\section*{Premises and conventions}

An insulating film of thickness $d$ lies between two metal electrodes at a constant voltage $V$. The surroundings have the temperature $T_0$, and $\theta=T-T_0$ is the temperature rise of a conducting region. Each region is lumped: it has one temperature and the uniform field $V/d$. Conduction is ohmic at each temperature, with
\begin{equation}
\sigma(\theta)=\sigma_0\,e^{a\theta},\qquad \sigma_0>0,\quad a>0 .
\label{sigma}
\end{equation}
Here $\sigma_0$ is the conductivity at $T_0$, and $e$ is the base of natural logarithms. Heat loss is proportional to the temperature difference that drives it.

\section*{Problem 1: The tangency condition}

A region produces the heat $P_0e^{a\theta}$ per unit time and loses $G\theta$, where $P_0>0$ and $G>0$ do not depend on $\theta$. Find the number of steady states and the largest $P_0$ that allows one.

\subsection*{Solution}

In a steady state $P_0e^{a\theta}=G\theta$. Multiplication by $a/G$ gives
\begin{equation}
g\,e^{x}=x,\qquad x=a\theta,\qquad g=\frac{aP_0}{G}.
\label{scaled}
\end{equation}
Equivalently, $g=f(x)$ with $f(x)=xe^{-x}$. The derivative is
\begin{equation}
f'(x)=(1-x)e^{-x}.
\end{equation}
Hence $f$ rises from 0 at $x=0$ to $1/e$ at $x=1$ and then falls towards 0. There are two steady states for $0<g<1/e$, one for $g=1/e$ and none for $g>1/e$.

At $g=1/e$ and $x=1$ the heating curve $ge^x$ has the value 1 and the slope 1. The cooling line $x$ has the same value and slope, so the two are tangent. In the original quantities,
\begin{equation}
\theta_c=\frac1a,\qquad P_{0,c}=\frac{G}{e\,a}.
\label{tangency}
\end{equation}
The heat actually produced at tangency is $eP_{0,c}=G/a$.

\section*{Problem 2: Why tangency means breakdown}

The region of Problem 1 has a constant heat capacity $C$. Its heating obeys $P_0\propto V^2$. The voltage is raised slowly from zero. Determine which steady state the region follows and what happens once $g>1/e$.

\subsection*{Solution}

The heat balance is $C\,d\theta/dt=P_0e^{a\theta}-G\theta$. With the scaled time $s=Gt/C$ it becomes
\begin{equation}
\frac{dx}{ds}=r(x),\qquad r(x)=g\,e^x-x .
\end{equation}
A small deviation from a steady state $x_*$ grows at the rate $r'(x_*)=ge^{x_*}-1$. Since $ge^{x_*}=x_*$,
\begin{equation}
r'(x_*)=x_*-1 .
\end{equation}
The state with $x_*<1$ is stable, and the state with $x_*>1$ is unstable. At $V=0$ the region starts from $x=0$, so it follows the stable state until this state ends at $x=1$.

For $g>1/e$ the function $r$ has its minimum where $ge^x=1$, at $x=-\ln g$. Therefore
\begin{equation}
\frac{dx}{ds}\ge 1+\ln g>0 .
\end{equation}
The temperature grows without bound in the model. This loss of the steady state is thermal breakdown, and \eqref{tangency} gives its threshold.

\section*{Problem 3: The lumped film}

A film of electrode area $A$ loses the heat $hA\theta$ per unit time. The surface conductance $h$ is counted per unit electrode area and includes the loss through both faces. Find the breakdown voltage $V_f$ and its dependence on $d$ when $h$, $a$ and $\sigma_0$ are independent of $d$.

\subsection*{Solution}

The Joule heat per unit volume is $\sigma(V/d)^2$. Multiplication by the volume $Ad$ gives
\begin{equation}
P_0=\sigma_0\left(\frac Vd\right)^2Ad=\frac{\sigma_0AV^2}{d},\qquad G=hA .
\end{equation}
Insertion in \eqref{tangency} yields $\sigma_0AV_f^2/d=hA/(ea)$, and the area cancels:
\begin{equation}
V_f=\sqrt{\frac{h\,d}{e\,a\,\sigma_0}} .
\label{film}
\end{equation}
The voltage grows as $\sqrt d$, while the breakdown field $V_f/d$ falls as $1/\sqrt d$. A film four times as thick has twice the breakdown voltage and half the breakdown field.

\section*{Problem 4: The Wagner filament}

A conducting channel of cross-section $S$ runs from one electrode to the other. Its conductivity is $\sigma_we^{a\theta}$, with the same $a$ as the film. It loses the heat $\beta\theta$ per unit length and time through its side and none through its ends. Its surroundings are first held at $T_0$.

(a) Find its breakdown voltage $V_w$.

(b) Find the thickness $d_*$ at which $V_w=V_f$, with all coefficients independent of $d$.

\subsection*{Solution}

(a) The channel has the volume $Sd$ and the total loss coefficient $\beta d$, so
\begin{equation}
P_0=\frac{\sigma_wSV^2}{d},\qquad G=\beta d .
\end{equation}
Equation \eqref{tangency} now gives $\sigma_wSV_w^2/d=\beta d/(ea)$, or
\begin{equation}
V_w=d\sqrt{\frac{\beta}{e\,a\,\sigma_wS}} .
\label{wagner}
\end{equation}
The voltage is proportional to $d$, and the breakdown field $V_w/d$ does not depend on $d$. The difference from the film lies in the cooling: the side surface of the channel grows with $d$, while the electrode area of the film does not.

(b) Division of the squares of \eqref{wagner} and \eqref{film} gives
\begin{equation}
\frac{V_w^2}{V_f^2}=\frac{d}{d_*},\qquad
d_*=\frac{h\,\sigma_wS}{\beta\,\sigma_0}.
\label{cross}
\end{equation}
For $d<d_*$ the channel has the lower threshold of the two isolated regions. For $d>d_*$ the film has it.

\section*{Problem 5: A filament in a self-heated film}

The channel now lies in the film of Problem 3, which warms itself to $T_0+\delta$. The channel loses heat to the film at this temperature. The heat it delivers is assumed not to change $\delta$. Find the voltage at which the channel breaks down, and state when the film fails first.

\subsection*{Solution}

Let $\varphi$ be the temperature of the channel above that of the film. The channel conductivity is $\sigma_we^{a\delta}e^{a\varphi}$ and its loss per length is $\beta\varphi$. The result \eqref{wagner} therefore holds with $\sigma_w$ replaced by $\sigma_we^{a\delta}$. With $y=a\delta$ the channel threshold obeys
\begin{equation}
V^2=V_w^2\,e^{-y}.
\label{shift}
\end{equation}
The film obeys \eqref{scaled} with $g=(V/V_f)^2/e$, because $g=1/e$ at $V=V_f$:
\begin{equation}
\frac1e\,\frac{V^2}{V_f^2}\,e^{y}=y .
\end{equation}
Insertion of \eqref{shift} cancels the exponentials. With \eqref{cross},
\begin{equation}
y=\frac{d}{e\,d_*},\qquad
V_{wf}=V_w\exp\left(-\frac{d}{2e\,d_*}\right).
\label{coupled}
\end{equation}
The film is on its stable branch if $y<1$, that is, if $d<e\,d_*$. As $V$ rises, $y$ rises along this branch and the right-hand side of \eqref{shift} falls, so the threshold is crossed once. The channel then fails before the film.

For $d>e\,d_*$ we have $V_w^2e^{-1}>V_f^2$. Since $y\le1$ on the stable branch, the channel stays below its threshold up to $V_f$, and the film fails first. Self-heating thus moves the change of mechanism from $d_*$ to $e\,d_*$.

\section*{Problem 6: The coefficient $a$ from an activation energy}

The conductivity follows the Arrhenius law
\begin{equation}
\sigma(T)=\sigma_0\exp\left[\frac{E}{k_B}\left(\frac1{T_0}-\frac1T\right)\right].
\end{equation}
Find the matching $a$ at $T_0$. For $\varepsilon=k_BT_0/E<1/4$, find the factor by which the Arrhenius threshold of an isolated region differs from \eqref{film} or \eqref{wagner}.

\subsection*{Solution}

The logarithmic slope at $T_0$ is
\begin{equation}
a=\left.\frac{d\ln\sigma}{dT}\right|_{T_0}=\frac{E}{k_BT_0^2}=\frac1{\varepsilon T_0}.
\label{slope}
\end{equation}
With $\tau=T/T_0$, the steady balance under the Arrhenius law reads
\begin{equation}
P_0=GT_0\,Q(\tau),\qquad
Q(\tau)=(\tau-1)\exp\left[-\frac{1-1/\tau}{\varepsilon}\right].
\end{equation}
Differentiation gives
\begin{equation}
\frac{Q'}{Q}=\frac1{\tau-1}-\frac1{\varepsilon\tau^2}
=\frac{\varepsilon\tau^2-\tau+1}{\varepsilon\tau^2(\tau-1)} .
\end{equation}
Starting from $\tau=1$, $Q$ rises up to the smaller root of the numerator,
\begin{equation}
\tau_c=\frac{1-\sqrt{1-4\varepsilon}}{2\varepsilon}=\frac{2}{1+\sqrt{1-4\varepsilon}},
\end{equation}
and falls just beyond it. The branch that starts at $T_0$ ends there. At this root $\tau_c-1=\varepsilon\tau_c^2$, so the exponent in $Q$ equals $-\tau_c$. The threshold is
\begin{equation}
P_0=GT_0\,\varepsilon\tau_c^2e^{-\tau_c}=\frac Ga\,\tau_c^2e^{-\tau_c}.
\end{equation}
Comparison with $G/(ea)$ and $P_0\propto V^2$ give the voltage factor
\begin{equation}
\rho=\tau_c\,e^{(1-\tau_c)/2}.
\label{rho}
\end{equation}
For $0<\varepsilon<1/4$ we have $1<\tau_c<2$. The function $\ln\tau-(\tau-1)/2$ is concave, vanishes at $\tau=1$ and equals $\ln2-1/2>0$ at $\tau=2$. It is therefore positive between these points, so $\rho>1$. The exponential law \eqref{sigma} gives a lower threshold than the Arrhenius law with the same $\sigma_0$ and the same slope at $T_0$.

\section*{Problem 7: A model memory oxide at 500 K}

A model memory oxide of thickness 100 nm has surroundings at 500 K. The following parameters are assumed:
\begin{itemize}
\item activation energy of film and channel, $E=$ 1.0 eV;
\item film conductivity at $T_0$, $\sigma_0=$ 10⁻⁵ S/m;
\item surface conductance, $h=$ 10⁴ W/(m$^2$\,K);
\item channel conductivity at $T_0$, $\sigma_w=$ 10 S/m;
\item channel cross-section, $S=$ 100 nm$^2$;
\item channel loss coefficient, $\beta=$ 2 W/(m\,K).
\end{itemize}

(a) Calculate $a$ and the temperature rise at tangency.

(b) Calculate the isolated thresholds $V_f$ and $V_w$.

(c) Find the breakdown voltage of the film that contains the channel.

(d) Decide which region fails first at a thickness of 2000 nm.

(e) Find the effect of the Arrhenius law on the isolated thresholds.

\subsection*{Solution}

(a) Equation \eqref{slope} gives $a=$ 0.0464 K$^{-1}$. Tangency lies at $\theta_c=1/a=$ 21.5 K above the surroundings of the region.

(b) From \eqref{film}, the film without a channel breaks down at $V_f=$ 28.2 V, which is a field of 282 MV/m. From \eqref{wagner}, the channel with surroundings at $T_0$ breaks down at $V_w=$ 12.6 V, which is a field of 126 MV/m. The channel has the lower threshold.

(c) Equation \eqref{cross} gives $d_*=$ 500 nm, so $d<e\,d_*$ and the channel fails first. By \eqref{coupled}, the film has warmed itself by $\delta=y/a=$ 1.59 K when the channel reaches tangency. The breakdown voltage is
\begin{equation}
V_{wf}=V_w\exp\left(-\frac{d}{2e\,d_*}\right),
\end{equation}
which amounts to 12.1 V. The warming of the film lowers the channel threshold by 3.61\%. At this threshold the channel is $\delta+1/a=$ 23.1 K above $T_0$.

(d) The change of mechanism lies at $e\,d_*=$ 1360 nm. The thickness of 2000 nm exceeds it, so the film fails first, at $V_f=$ 126 V. The isolated channel would have the threshold $V_w=$ 252 V at this thickness.

The move of the change of mechanism from $d_*$ to $e\,d_*$, derived in Problem 5, is shown by plotting the breakdown voltages against $d$, with the surroundings at 500 K and all other parameters fixed at the values listed above. The isolated thresholds cross at $d_*=$ 500 nm. The breakdown voltage of the film with the channel lies below both of them until it meets $V_f$ at $e\,d_*$, and it follows $V_f$ from there on.

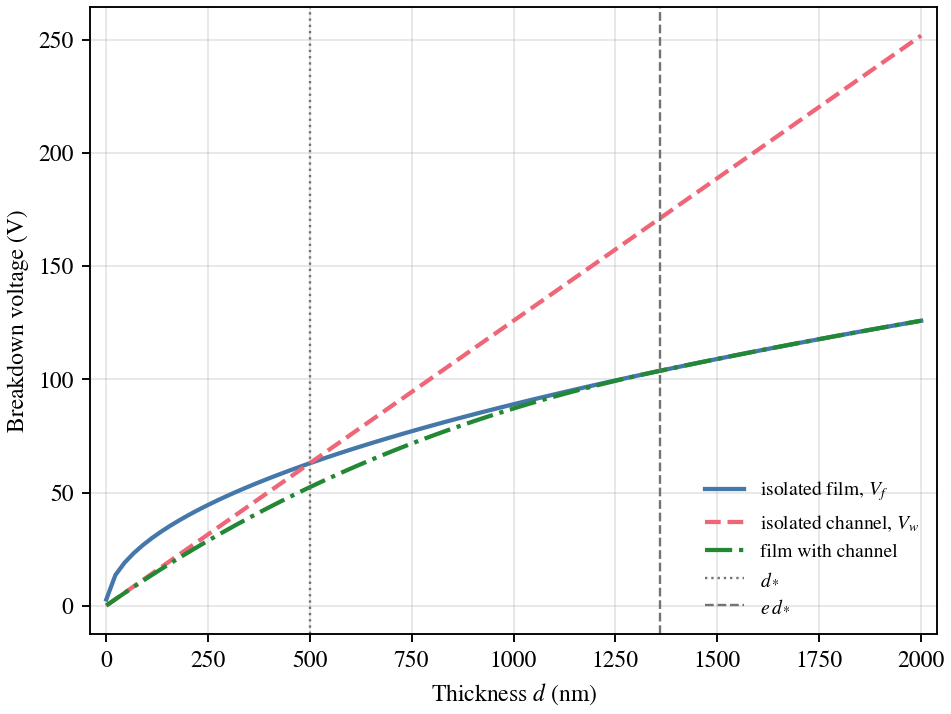

(e) Here $\varepsilon=$ 0.0431 and $\tau_c=$ 1.047. Equation \eqref{rho} gives $\rho=$ 1.023, so both isolated thresholds rise by 2.28\%. At the thickness of 100 nm they become 28.8 V for the film and 12.9 V for the channel.

These voltages belong to the model oxide with the assumed parameters. Under its premises, the thin film fails through the channel and the thick film fails as a whole.